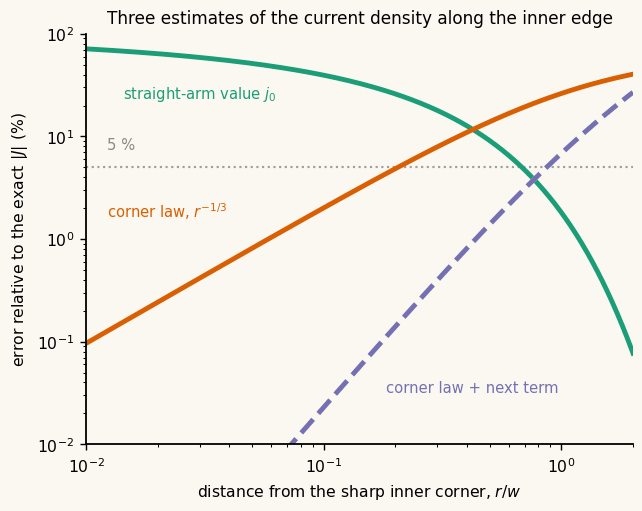

A flat ohmic strip of width $w$ turns a right angle at an idealised, perfectly sharp inner corner. Far along the arms the current density is $j_0$. The errors, read by eye in percent:

| $r/w$ | $j_0$ (teal) | corner law (orange) | with next term (dashed) |
|---|---|---|---|
| 0.1 | 40 | 2 | 0.02 |
| 1 | 1.8 | 26 | 7 |
| 2 | 0.08 | 40 | 27 |

**Teal.** From $r/w=1$ to 2 the error shrinks by $1.8/0.08\approx 22$, close to $e^{\pi}\approx 23$. The bend's disturbance dies out as $e^{-\pi r/w}$, the decay of the slowest cosine pattern that fits across the strip.

**Orange.** Read one more value, at the left edge of the plot, and compare it with the 2 % at 0.1. The growth over that decade is close to $10^{4/3}\approx 22$: the first term left out of the corner law is smaller than the law by a factor proportional to $(r/w)^{4/3}$.

**Dashed.** Including that term leaves a smaller, steeper error.

**Dotted.** Follow the lower solid curve from left to right: around the crossing it rises above 5 %. Now swap orange for dashed. The new crossing with teal lies below the line, so two simple formulas, exchanged at that distance, cover the whole plotted edge to within 5 %.